\section*{Bohr atom and the Scott correction}

\subsection*{1. Premises and conventions}

Hartree atomic units are used, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$. Electrons are non-relativistic and have two spin states. There are $M$ point nuclei of charges $Z_j$ at fixed, distinct positions $\mathbf R_j$, with separations $R_{ij}$. The Hamiltonian of $N$ electrons is
\begin{equation}
H=\sum_{k=1}^N\Big[-\tfrac12\nabla_k^2-v(\mathbf r_k)\Big]+\sum_{k<l}\frac1{|\mathbf r_k-\mathbf r_l|}+V_{nn},
\end{equation}
where $v=\sum_j Z_j/|\mathbf r-\mathbf R_j|$ and $V_{nn}=\sum_{i<j}Z_iZ_j/R_{ij}$. Its ground-state energy is $E$.

Put $Z=\sum_jZ_j$. The large-$Z$ limit is taken for the neutral system, $N=Z$, with $M$, the positions and the ratios $Z_j/Z$ fixed. The letter $C$ stands for positive constants independent of $Z$. The Coulomb energy of a real charge distribution $\rho$ is
\begin{equation}
D[\rho]=\frac12\iint\frac{\rho(\mathbf r)\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'\ge0 .
\end{equation}
The inequality holds for either sign of $\rho$, because the Fourier transform $4\pi/k^2$ of the kernel is positive.

We seek $E$ through order $Z^2$. Two premises on the semiclassical limit, (A) in Section 4 and (B) in Section 7, are assumed without proof.

\subsection*{2. The Bohr atom}

Take one nucleus, drop the electron repulsion and leave $N$ free. Shell $n$ has energy $-Z^2/2n^2$ and holds $2n^2$ electrons, so each full shell contributes $-Z^2$. For $K$ closed shells,
\begin{equation}
E_B=-KZ^2,\qquad N=\sum_{n=1}^K2n^2=\tfrac23\big(K+\tfrac12\big)(K+1)K.
\label{shells}
\end{equation}
To eliminate $K$, define $x=(3N/2)^{1/3}$ and $u=K+\tfrac12$. Then
\begin{equation}
x^3=u^3-\tfrac14u .
\label{cubic}
\end{equation}
Substitute $u=w+1/(12w)$. The terms in $w$ and $1/w$ cancel, leaving $x^3=w^3+(12w)^{-3}$, a quadratic equation for $w^3$. Its larger root is
\begin{equation}
w^3=\tfrac12\Big(x^3+\sqrt{x^6-4/12^3}\Big),\qquad
w=x-\frac{1}{3\cdot12^3x^5}+O(x^{-11}).
\end{equation}
Insert this in $K=w+1/(12w)-\tfrac12$. For closed shells,
\begin{equation}
E_B=-Z^2\left[\Big(\frac{3N}2\Big)^{1/3}-\frac12+\frac1{12}\Big(\frac{3N}2\Big)^{-1/3}+O(N^{-5/3})\right].
\label{closed}
\end{equation}

Now let a fraction $f$ of the next shell, $n=K+1$, be filled. Then $E_B=-Z^2(K+f)$, and $N$ grows by $2fn^2$. With $g=f-\tfrac12$ and $u=K+f+\tfrac12=n+g$,
\begin{equation}
x^3=n^3+3gn^2+\tfrac12n,\qquad u^3-x^3=\big(3g^2-\tfrac12\big)n+g^3 .
\end{equation}
Both $n$ and $u$ equal $x+O(1)$. Division by $u^2+ux+x^2=3x^2+O(x)$ gives $u-x=(g^2-\tfrac16)/x+O(x^{-2})$, that is,
\begin{equation}
E_B=-Z^2\left[x-\frac12+\frac{\frac1{12}-f(1-f)}{x}+O(x^{-2})\right].
\label{open}
\end{equation}
The coefficient $\tfrac1{12}$ in \eqref{closed} thus belongs to closed shells, whereas the term $+Z^2/2$ is independent of the filling. For $N=Z$ the three terms are of orders $Z^{7/3}$, $Z^2$ and $Z^{5/3}$.

The plot below shows the exact shell sum at each integer $N$ with its leading term removed, $(E_B+Z^2x)/Z^2=x-(K+f)$, which does not depend on $Z$. The points oscillate between the two curves that \eqref{open} gives for closed shells, $f=0$, and for half-filled shells, $f=\tfrac12$. Both curves approach $\tfrac12$ as $1/x$, so the shell oscillation dies out slowly and leaves the term $+Z^2/2$.

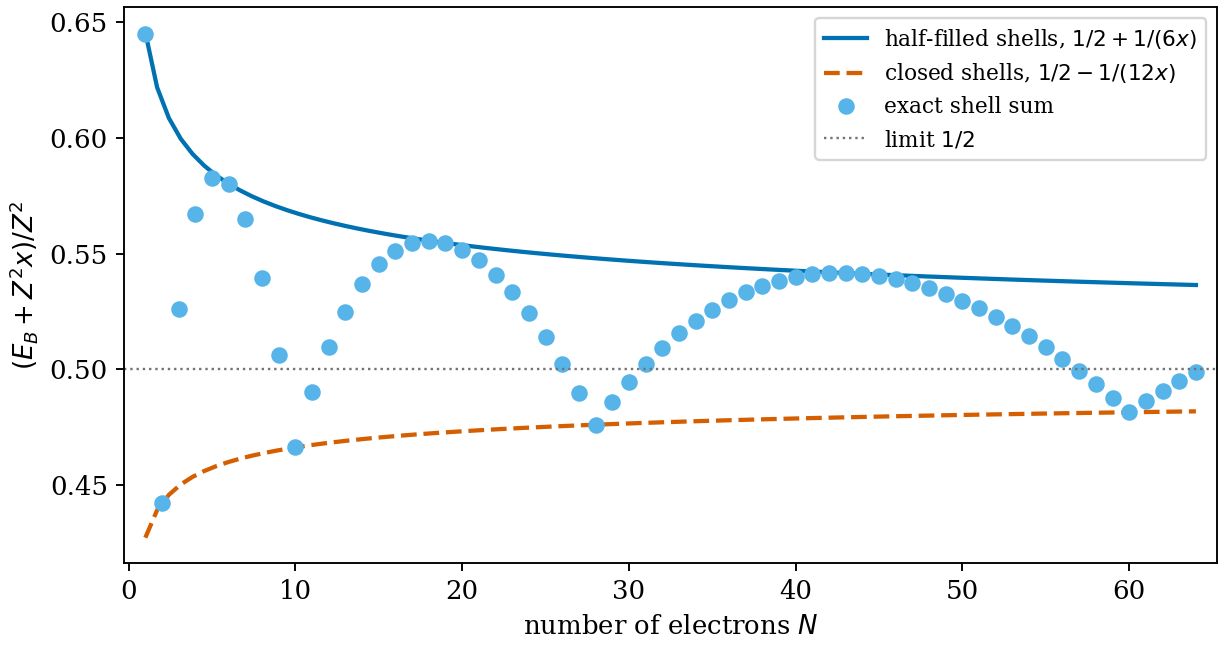

\subsection*{3. Level sum and phase-space integral}

For a potential $U(\mathbf r)$, counted positive where it attracts, let $h=-\tfrac12\nabla^2-U$. Let $S[U]$ be the sum of the negative eigenvalues of $h$, spin included.

The phase-space rule assigns two states to each volume $(2\pi)^3$ of phase space. Negative energy means $p<p_F$, where $p_F=\sqrt{2U}$ for $U>0$ and $p_F=0$ otherwise. The momentum integrals give the density and the counterpart of $S$:
\begin{equation}
\rho=\frac{p_F^3}{3\pi^2},\qquad
S_{\rm cl}[U]=\int d^3r\int_0^{p_F}\Big(\frac{p^2}2-U\Big)\frac{p^2\,dp}{\pi^2}=-\int\frac{p_F^5}{15\pi^2}\,d^3r .
\label{cl}
\end{equation}
The kinetic part of the energy density is $p_F^5/10\pi^2=c_F\rho^{5/3}$, with $c_F=\tfrac3{10}(3\pi^2)^{2/3}$. This is the Thomas--Fermi (TF) kinetic energy density. Define the quantum correction
\begin{equation}
\Delta[U]=S[U]-S_{\rm cl}[U].
\end{equation}

For the Bohr atom filled up to the energy $-\lambda$, take $U=Z/r-\lambda$ and write $\lambda=Z^2/2\nu^2$ with real $\nu>0$. The turning radius is $r_\nu=Z/\lambda=2\nu^2/Z$. With $r=r_\nu y$ we have $p_F=(Z/\nu)\sqrt{(1-y)/y}$, and \eqref{cl} reduces to beta integrals:
\begin{equation}
N_{\rm cl}=\frac{32\nu^3}{3\pi}\int_0^1y^{1/2}(1-y)^{3/2}dy=\frac23\nu^3,
\end{equation}
\begin{equation}
S_{\rm cl}=-\frac{32Z^2\nu}{15\pi}\int_0^1y^{-1/2}(1-y)^{5/2}dy=-\frac23Z^2\nu .
\end{equation}
The energy without the shift $\lambda$ is $S_{\rm cl}-\lambda N_{\rm cl}=-Z^2\nu$. Setting $N_{\rm cl}=N$ gives $\nu=x$. The first term of \eqref{closed} is therefore the TF energy of the Bohr atom, and $+Z^2/2$ is the leading correction to it.

For the level sum, let $K$ be the integer part of $\nu$ and $\delta=K+\tfrac12-\nu$, so that $|\delta|\le\tfrac12$. By \eqref{shells} and \eqref{cubic}, with $u=\nu+\delta$,
\begin{equation}
S=\sum_{n=1}^K2n^2\Big(\lambda-\frac{Z^2}{2n^2}\Big)=-Z^2\Big[u-\frac12-\frac{u^3-u/4}{3\nu^2}\Big].
\end{equation}
Expand the cube and subtract $S_{\rm cl}$. The terms proportional to $\nu$ and to $\delta$ cancel:
\begin{equation}
\Delta[Z/r-\lambda]=Z^2\left[\frac12+\frac{\delta^2-\frac1{12}}{\nu}+\frac{\delta(\delta^2-\frac14)}{3\nu^2}\right].
\label{dbohr}
\end{equation}
As $\nu\to\infty$ this tends to $Z^2/2$, wherever the Fermi level lies between shells.

\subsection*{4. The correction arises at $r\sim1/Z$}

The phase-space energy $-Z^2\nu$ is linear in $\nu$. Hence the band $n-\tfrac12<\nu<n+\tfrac12$ carries the energy $-Z^2$ of shell $n$. The band $0<\nu<\tfrac12$ is left without a shell. It carries the energy $-Z^2/2$ and lies within the turning radius $1/(2Z)$. Removing it raises the energy by $Z^2/2$. To carry this result over to other potentials, we localize $\Delta$ in space.

Let $d(\mathbf r)$ be the distance to the nearest nucleus. Two potentials are needed: the Bohr potential $Z/r-\lambda$ and the screened potential $\phi$ of Section 5. Both obey $U\le Z/d$. The momentum scale $(Z/d)^{1/2}$ and the length $d$ define the semiclassical parameter $\eta=(Zd)^{-1/2}$, a ratio of wavelength to length. It equals one at $d=1/Z$ and decreases outward.

Surround the nuclei by disjoint balls of radius $r_1=\Lambda/Z$, with $\Lambda\ge1$. Fix a cutoff function $0\le\theta(y)\le1$, equal to 1 for $y\le\tfrac12$ and to 0 for $y\ge1$, with $\theta$ and $\sqrt{1-\theta^2}$ smooth. Put $\theta_j=\theta(|\mathbf r-\mathbf R_j|/r_1)$. Define the share $\Delta_j[U]$ of ball $j$ as the sum of the negative eigenvalues of $\theta_jh\theta_j$, minus the integral $S_{\rm cl}$ taken with the weight $\theta_j^2$. It is determined by the values of $U$ in that ball.

\textbf{Premise (A).} Away from the nuclei the phase-space rule holds up to an error density of order $\eta^2$ times the energy-density scale $(Z/d)^{5/2}$. That is, for both potentials,
\begin{equation}
\Big|\Delta[U]-\sum_j\Delta_j[U]\Big|\le C\int_{d>r_1/2}\Big(\frac Zd\Big)^{5/2}\frac{d^3r}{Zd},
\label{A}
\end{equation}
with $C$ independent of $Z$, $\Lambda$ and $\lambda$.

Each nucleus contributes to this integral at most
\begin{equation}
4\pi Z^{3/2}\int_{r_1/2}^\infty r^{-3/2}dr=8\sqrt2\,\pi Z^2\Lambda^{-1/2}.
\end{equation}

Inside ball $j$, measure $r$ from the nucleus and suppose that $|U-Z_j/r|\le W\le Z/r_1$. Both $U$ and $Z_j/r$ are then at most $2Z/r$. By the Cwikel--Lieb--Rozenblum bound, the number of negative eigenvalues of $\theta_jh\theta_j$ for either potential is at most a constant times
\begin{equation}
\int_{r<r_1}\Big(\frac Zr\Big)^{3/2}d^3r=\frac{8\pi}3\Lambda^{3/2}.
\end{equation}
By the min--max principle, replacing $U$ by $Z_j/r$ moves each eigenvalue by at most $W$. The level sum therefore changes by $O(W\Lambda^{3/2})$. So does the phase-space integral, because the derivative of its integrand with respect to $U$ is $-\rho$, and $\rho\le C(Z/r)^{3/2}$.

For the pure Coulomb potential, the substitution $\mathbf r\to\mathbf r/Z_j$ scales all energies by $Z_j^2$ and turns the radius of the ball into $Z_jr_1$. Thus $\Delta_j[Z_j/r]=Z_j^2\,\sigma(Z_jr_1)$, with the same function $\sigma$ for every nucleus. Combining these steps with \eqref{A},
\begin{equation}
\Delta[U]=\sum_jZ_j^2\,\sigma(Z_jr_1)+O(W\Lambda^{3/2})+O(Z^2\Lambda^{-1/2}).
\label{local}
\end{equation}

The Bohr atom fixes $\sigma$. Apply \eqref{local} to $U=Z/r-\lambda$, for which $W=\lambda$, and let $\nu\to\infty$ at fixed $Z$ and $\Lambda$. Then $W\to0$, and the left side tends to $Z^2/2$ by \eqref{dbohr}. Hence
\begin{equation}
\sigma(\Lambda)=\tfrac12+O(\Lambda^{-1/2}).
\label{sigma}
\end{equation}
A ball of radius $\Lambda/Z$ contains the whole term $Z^2/2$ up to a fraction $O(\Lambda^{-1/2})$, independently of $Z$. In this sense the term arises at $r$ of order $1/Z$.

\subsection*{5. Thomas--Fermi theory with screening}

Restore the repulsion. The TF functional is
\begin{equation}
\mathcal E[\rho]=c_F\int\rho^{5/3}-\int v\rho+D[\rho]+V_{nn}.
\end{equation}
By the Lieb--Simon theorem it has a unique minimizer $\bar\rho$ among all $\rho\ge0$. This minimizer is neutral, $\int\bar\rho=Z$, and satisfies
\begin{equation}
\tfrac53c_F\bar\rho^{2/3}=\phi,\qquad
\phi(\mathbf r)=v(\mathbf r)-\int\frac{\bar\rho(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' .
\label{euler}
\end{equation}
Thus $0\le\phi\le v\le Z/d$, and $\bar\rho=(2\phi)^{3/2}/3\pi^2$ is the density \eqref{cl} for $U=\phi$. Now $S_{\rm cl}[\phi]=c_F\int\bar\rho^{5/3}-\int\phi\bar\rho$ and $\int\phi\bar\rho=\int v\bar\rho-2D[\bar\rho]$. The minimum of $\mathcal E$ is therefore
\begin{equation}
E_{\rm TF}=S_{\rm cl}[\phi]-D[\bar\rho]+V_{nn}.
\label{etf}
\end{equation}

For one atom, uniqueness makes $\phi$ spherical. Put $\phi=(Z/r)\chi(t)$ and $r=bt$. Poisson's equation $\nabla^2\phi=4\pi\bar\rho$, valid for $r>0$, becomes
\begin{equation}
\chi''=\frac{\chi^{3/2}}{t^{1/2}}\quad\text{for}\quad b=b_0Z^{-1/3},\quad b_0=\frac12\Big(\frac{3\pi}4\Big)^{2/3},
\label{tf}
\end{equation}
with $\chi(0)=1$ and $\chi(\infty)=0$. Let $B=-\chi'(0)$. By \eqref{euler}, the electrons produce at the nucleus the potential $-\int\bar\rho/r=\lim_{r\to0}(\phi-Z/r)=-ZB/b$. Since $\mathcal E$ is stationary at $\bar\rho$, the derivative of the minimum is the explicit derivative, $dE_{\rm TF}/dZ=-\int\bar\rho/r=-BZ^{4/3}/b_0$. Integration from $Z=0$ gives
\begin{equation}
E_{\rm TF}=-c_0Z^{7/3},\qquad c_0=\frac{3B}{7b_0}.
\label{atom}
\end{equation}

The function $144/t^3$ also solves the differential equation in \eqref{tf}. The difference $\chi-144/t^3$ is negative near $t=0$ and vanishes at infinity. At a positive maximum the equation would make its second derivative positive, which is impossible. Hence $\chi\le144/t^3$, or
\begin{equation}
\phi(r)\le\frac{144\,Zb^3}{r^4}=\frac{81\pi^2}{8r^4}\quad\text{for every }Z.
\label{tail}
\end{equation}

To find $B$, use Majorana's variables $s=t^{1/2}(\chi/144)^{1/6}$ and $q=-(16/3)^{1/3}\chi^{-4/3}\chi'$. Differentiation with \eqref{tf} gives
\begin{equation}
t\frac{ds}{dt}=\frac s2(1-s^2q),\qquad t\frac{dq}{dt}=4s(sq^2-1).
\end{equation}
At $t=0$ we have $s=0$ and $q=(16/3)^{1/3}B$. Sommerfeld's asymptotic law, $\chi\simeq144/t^3$ for $t\to\infty$, takes $(s,q)$ to $(1,1)$. The Jacobian determinant there is $-6$, so the point is a saddle, and the solution arrives along its analytic stable curve.

Write $q=\sum_ma_m\tau^m$ with $\tau=1-s$, $a_0=1$ and $a_{-1}=0$. The ratio of the two equations is $(1-s^2q)\,dq/d\tau=8(1-sq^2)$. At order $\tau^m$ it reads
\begin{equation}
\sum_{k=1}^m(m-k+1)\,a_{m-k+1}(a_k-2a_{k-1}+a_{k-2})=8\sum_{k=0}^ma_k(a_{m-k}-a_{m-k-1}).
\end{equation}
For $m=1$ this is $a_1^2-18a_1+8=0$. Near the saddle $t\,d\tau/dt=-(2-a_1)\tau/2$, so decay of $\tau$ selects $a_1=9-\sqrt{73}$. For $m\ge2$ the relation is linear in $a_m$, with the nonzero coefficient $2(m+8)-(m+1)a_1$, and fixes each coefficient in turn. Summing the series at $\tau=1$ by its $[6/6]$ Pad\'e approximant gives
\begin{equation}
B=1.588,\qquad b_0=0.8853,\qquad c_0=0.7687.
\end{equation}

\subsection*{6. Screening leaves the correction unchanged}

Return to $M$ nuclei. To apply \eqref{local} to $U=\phi$, we need the bound $W$ on $|\phi-Z_j/r|$ in ball $j$.

Split the integral in \eqref{euler} at $|\mathbf r-\mathbf r'|=\ell$. The outer part is at most $Z/\ell$, because the total electron charge is $Z$. In the inner part use $\bar\rho\le C\sum_j(Z/|\mathbf r'-\mathbf R_j|)^{3/2}$. By the rearrangement inequality each term is largest when its nucleus sits at $\mathbf r$, where it gives $8\pi Z^{3/2}\ell^{1/2}$. With $\ell=Z^{-1/3}$ both parts are $O(Z^{4/3})$.

The other nuclei lie at fixed distances and add $O(Z)$ in ball $j$ once $r_1$ is small. Hence $W=O(Z^{4/3})$, and \eqref{local} with \eqref{sigma} gives
\begin{equation}
\Delta[\phi]=\tfrac12\sum_jZ_j^2+O(Z^{4/3}\Lambda^{3/2})+O(Z^2\Lambda^{-1/2}).
\end{equation}
Choose $\Lambda=Z^{1/3}$, which makes the two errors of equal order. Then $r_1=Z^{-2/3}$ lies between the core radius $1/Z$ and the screening length $Z^{-1/3}$. For large $Z$ the balls are disjoint and $W\le Z/r_1=Z^{5/3}$, as required. Therefore
\begin{equation}
\Delta[\phi]=\tfrac12\sum_jZ_j^2+O(Z^{11/6}).
\label{scott}
\end{equation}
Each nucleus contributes the term of its own Bohr atom, with the bare charge $Z_j$. Screening and the other nuclei enter the remainder.

\subsection*{7. From the level sum to the total energy}

Let $\gamma$ be a one-particle density matrix, $0\le\gamma\le1$, with density $\rho$. Its Hartree energy is $E_H[\gamma]={\rm Tr}[(-\tfrac12\nabla^2-v)\gamma]+D[\rho]+V_{nn}$. From here on $h=-\tfrac12\nabla^2-\phi$. Inserting \eqref{euler} and completing the square in $D$ gives
\begin{equation}
E_H[\gamma]={\rm Tr}(h\gamma)-D[\bar\rho]+D[\rho-\bar\rho]+V_{nn}.
\label{square}
\end{equation}

\emph{Lower bound.} Take for $\gamma$ the density matrix of the ground state of $H$, and let $T$ be its kinetic energy. The Lieb--Oxford inequality gives $E\ge E_H[\gamma]-C\int\rho^{4/3}$. The Cauchy--Schwarz and Lieb--Thirring inequalities give
\begin{equation}
\int\rho^{4/3}\le\Big(N\int\rho^{5/3}\Big)^{1/2}\le C\,(NT)^{1/2}.
\end{equation}
To bound $T$, note that $E\le V_{nn}$, since the electrons can be moved to infinity. Dropping their positive repulsion leaves $T-\int v\rho\le0$, or
\begin{equation}
\frac T2\le-\sum_j\Big[\frac{1}{M}\cdot\frac{T}{2}-\int\frac{Z_j\,\rho}{|\mathbf r-\mathbf R_j|}\Big].
\end{equation}
Each bracket is an energy of $N$ non-interacting fermions around one nucleus, with a mass independent of $Z$. By scaling, it is at least that mass times the Bohr energy \eqref{open} for the charge $Z_j$. Thus $T=O(Z^{7/3})$ and $\int\rho^{4/3}=O(Z^{5/3})$. In \eqref{square}, ${\rm Tr}(h\gamma)\ge S[\phi]$ because $0\le\gamma\le1$, and $D[\rho-\bar\rho]\ge0$. So
\begin{equation}
E\ge S[\phi]-D[\bar\rho]+V_{nn}-CZ^{5/3}.
\end{equation}

\textbf{Premise (B).} Filling the levels of $h$ reproduces the TF density in the following sense. There is a $\gamma$ with $0\le\gamma\le1$ and ${\rm Tr}\,\gamma\le N$ for which ${\rm Tr}(h\gamma)=S[\phi]+o(Z^2)$ and $D[\rho-\bar\rho]=o(Z^2)$.

\emph{Upper bound.} By Lieb's variational principle, $E$ does not exceed the Hartree--Fock energy of this $\gamma$, any missing charge being placed at infinity. The exchange energy is not positive, so $E\le E_H[\gamma]$. By \eqref{square} and (B),
\begin{equation}
E\le S[\phi]-D[\bar\rho]+V_{nn}+o(Z^2).
\end{equation}
The two bounds agree to $o(Z^2)$. Subtracting \eqref{etf} leaves $E-E_{\rm TF}=\Delta[\phi]+o(Z^2)$, and \eqref{scott} gives
\begin{equation}
E=E_{\rm TF}+\tfrac12\sum_jZ_j^2+o(Z^2).
\label{total}
\end{equation}

\subsection*{8. Additivity over nuclei}

It remains to reduce the molecular $E_{\rm TF}$ to atomic terms. Let $\bar\rho_j$ and $\phi_j$ belong to the neutral TF atom at $\mathbf R_j$. Teller's no-binding theorem states that $E_{\rm TF}$, which includes $V_{nn}$, is at least the sum of the atomic TF energies.

For an upper bound, insert the trial density $\sum_j\bar\rho_j$ in $\mathcal E$. The electrostatic energy of atom $j$ in the potential of atom $i$ is $Z_j\phi_i(R_{ij})-\int\phi_i\bar\rho_j$. For the kinetic energy use, with $\alpha,\beta\ge0$,
\begin{equation}
(\alpha+\beta)^{5/3}-\alpha^{5/3}-\beta^{5/3}\le\tfrac53\alpha^{2/3}\beta .
\end{equation}
This follows by integrating $(\alpha+\beta)^{2/3}-\beta^{2/3}\le\alpha^{2/3}$ over $\beta$. Add the atoms one at a time and use \eqref{euler} for each. The kinetic energy then exceeds the atomic sum by at most $\sum_{i<j}\int\phi_i\bar\rho_j$, which cancels the negative electrostatic terms. With \eqref{tail},
\begin{equation}
0\le E_{\rm TF}+c_0\sum_jZ_j^{7/3}\le\sum_{i<j}Z_j\,\phi_i(R_{ij})\le\frac{81\pi^2}8\sum_{i<j}\frac{Z_j}{R_{ij}^4}.
\end{equation}
At fixed separations the right side is $O(Z)$. Equation \eqref{total} becomes
\begin{equation}
\boxed{\,E=\sum_j\Big(-0.7687\,Z_j^{7/3}+\tfrac12Z_j^2\Big)+o(Z^2)\,}
\label{result}
\end{equation}
with the coefficient $c_0$ of \eqref{atom} shown to four figures. The term $\tfrac12\sum_jZ_j^2$ is the Scott correction. The result holds under premises (A) and (B), for a neutral, non-relativistic system with two spin states and point nuclei at fixed distinct positions, as $Z\to\infty$ at fixed ratios $Z_j/Z$.

\subsection*{9. Illustration: carbon monoxide}

For CO the nuclear charges are $Z_{\rm C}=6$ and $Z_{\rm O}=8$. The corresponding neutral Bohr atoms have $K=1$, with $f=0.50$ and $f=0.75$ respectively. The table gives the terms of \eqref{open} for these separate, unscreened atoms and the terms of \eqref{result} for the molecule, in hartree.

\begin{center}
\begin{tabular}{lrrr}
\hline
 & C & O & sum\\
\hline
Bohr shell sum, $-Z_j^2(K+f)$ & $-54.0$ & $-112.0$ & $-166.0$\\
Unscreened TF term, $-Z_j^2x$ & $-74.9$ & $-146.5$ & $-221.4$\\
Scott term, $Z_j^2/2$ & $18.0$ & $32.0$ & $50.0$\\
Third term of \eqref{open} & $2.9$ & $2.9$ & $5.8$\\
\hline
Screened TF term, $-c_0Z_j^{7/3}$ & $-50.3$ & $-98.4$ & $-148.7$\\
Screened TF plus Scott & $-32.3$ & $-66.4$ & $-98.7$\\
\hline
\end{tabular}
\end{center}

Screening changes the leading term from $-221.4$ to $-148.7$ hartree and leaves the Scott term at
\begin{equation}
\tfrac12\big(Z_{\rm C}^2+Z_{\rm O}^2\big)=50\ \text{hartree},
\end{equation}
which is 33.6 percent of the magnitude of the screened TF term. A single nucleus with the total charge would give 98 hartree. The cross term $Z_{\rm C}Z_{\rm O}$ is absent in the molecule because each nucleus has its own core region. Neither term of \eqref{result} contains the bond length, so neither contributes to the binding energy. With the remainder dropped, the two-term value for CO is
\begin{equation}
E^{(2)}=-148.7+50.0=-98.7\ \text{hartree}.
\end{equation}